Optimum loaded Q with full energy recovery: a one-mode, two-state model

MODEL

One cavity mode of an accelerator that drives an EUV source. One port, no wall loss. Two detuning states, set by the helium process-fluid pressure.

Conventions
• Time factor e^{iωt}; generator frequency f, ω = 2πf.
• Mode frequency f + δ. Low and high pressure give δ = −df and δ = +df, with df > 0.
• Mode amplitude a, stored energy U = |a|².
• Incident wave s, generator power P = |s|².
• V is the peak accelerating voltage; R/Q = V²/(ωU), the same in both states.
• κ = ω/Q_L is the decay rate of U through the port.

Beam: the accelerated train drives the mode with −b, the returning train with +b. Their sum is zero, so the beam drops out.

Mode equation:
da/dt = [2πi(f + δ) − κ/2] a + √κ s

GENERATOR POWER

Control holds V fixed in size and phase, so da/dt = iωa. Then

√κ s = (κ/2 − 2πiδ) a
P = U [κ/4 + (2πδ)²/κ]

Insert U = V²/(ω R/Q) and κ = ω/Q_L:

P = V² / (4 (R/Q) Q_L) · [1 + (2Q_L δ/f)²]

P depends on δ², so both pressure states need the same power.

Where the power goes: the outgoing wave is −s + √κ a = (κ/2 + 2πiδ) a/√κ. Its size equals |s|. All incident power returns through the port; the generator only holds the field against leakage and detuning.

OPTIMUM

Set x = 2Q_L df/f. At δ = ±df:

P = [V² df / ((R/Q) f)] · (x + 1/x)/2

Since x + 1/x − 2 = (√x − 1/√x)² ≥ 0, the minimum lies at x = 1:

Q_L = f/(2 df)
P_min = V² df / ((R/Q) f)

Reading: the half-bandwidth f/(2Q_L) equals df. The leakage and detuning terms are equal. The phase of s relative to a is −π/4 at δ = +df and +π/4 at δ = −df.

NUMBERS

Given: f = 1.3 GHz, V = 12 MV, pressure swing ±50 Pa about the tuned point.
Assumed for the model: R/Q = 1000 Ω, pressure sensitivity 0.4 Hz/Pa.

df = sensitivity × swing = 20 Hz
Q_L = 3.25 × 10⁷
P_min = 2.22 kW

Effect of a wrong coupling:
Q_L half the optimum: P = 2.77 kW
Q_L at the optimum: P = 2.22 kW
Q_L twice the optimum: P = 2.77 kW

A factor of 2 either way costs a quarter more power, because (2 + 1/2)/2 = 5/4.

The plot below shows P and its two terms against Q_L at |δ| = df = 20 Hz, with f = 1.3 GHz, V = 12 MV and R/Q = 1000 Ω held fixed. The leakage term falls and the detuning term rises with Q_L; the total is lowest where the two cross, at Q_L = 3.25 × 10⁷.

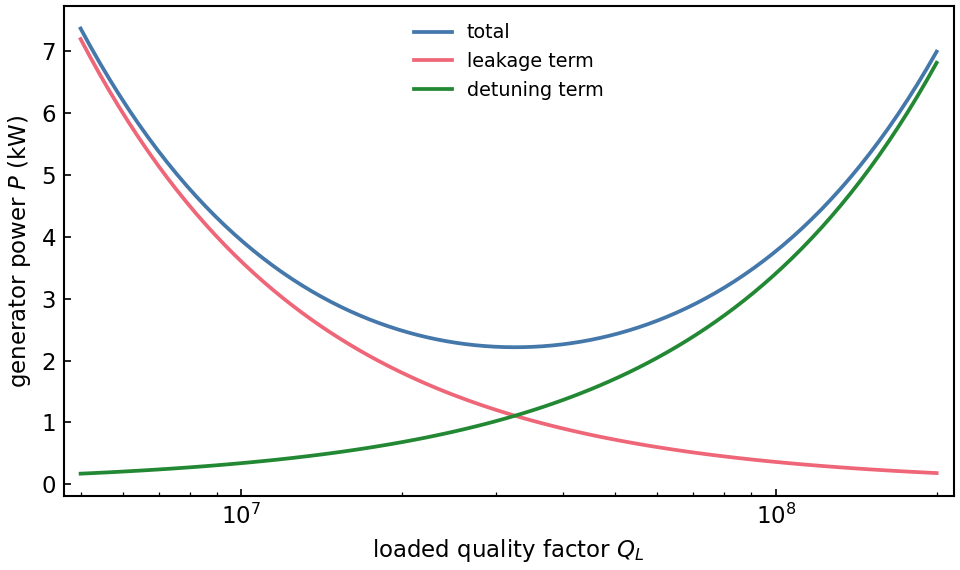

COMPARISON WITH THE GENERAL STATEMENT

1. Any detuning waveform
Let δ(t) vary in any way with peak |δ| = df. With V held fixed, the relation between s and a holds at each instant, so no slow-variation premise is needed. P grows with δ², hence the peak power occurs at |δ| = df. The two-state model therefore gives the general optimum for peak power exactly.

Mean power is a different target. In the two-state model δ² is constant, so mean and peak power agree. For δ = df sin θ, with θ advancing uniformly, the mean of δ² is df²/2:

mean P = (V²/(R/Q)) · [1/(4Q_L) + Q_L df²/(2f²)]

At Q_L = f/(2 df) this is (3/4) P_min. Its own minimum is P_min/√2, at Q_L = f/(√2 df).

2. Finite wall loss
Let Q₀ be the wall Q and Q_e the port Q, with 1/Q_L = 1/Q_e + 1/Q₀. The drive term is now √(ω/Q_e) s, while the total rate ω/Q_L damps the stored energy. At |δ| = df:

P = (V²/(R/Q)) · (Q_e/4) · [(1/Q_e + 1/Q₀)² + (2 df/f)²]

Define h = √(1/Q₀² + 4 df²/f²). Expanding the bracket gives

P = (V²/(4 R/Q)) · [1/Q_e + 2/Q₀ + h² Q_e]

The minimum over Q_e lies at Q_e = 1/h:

1/Q_L = h + 1/Q₀
P = (V²/(2 R/Q)) · (h + 1/Q₀)

For Q₀ → ∞, h → 2 df/f, and both results of the one-mode model return.

With an assumed Q₀ = 10¹⁰:
Q_L = 3.24 × 10⁷, against 3.25 × 10⁷ without wall loss
P = 2.2226 kW, against 2.2154 kW
Extra power: 7.21 W

PREMISES USED

One mode, one matched generator line, constant R/Q and port rate, full cancellation of the beam drive, V held fixed. The closed form Q_L = f/(2 df) also needs 1/Q₀ = 0 and refers to peak generator power.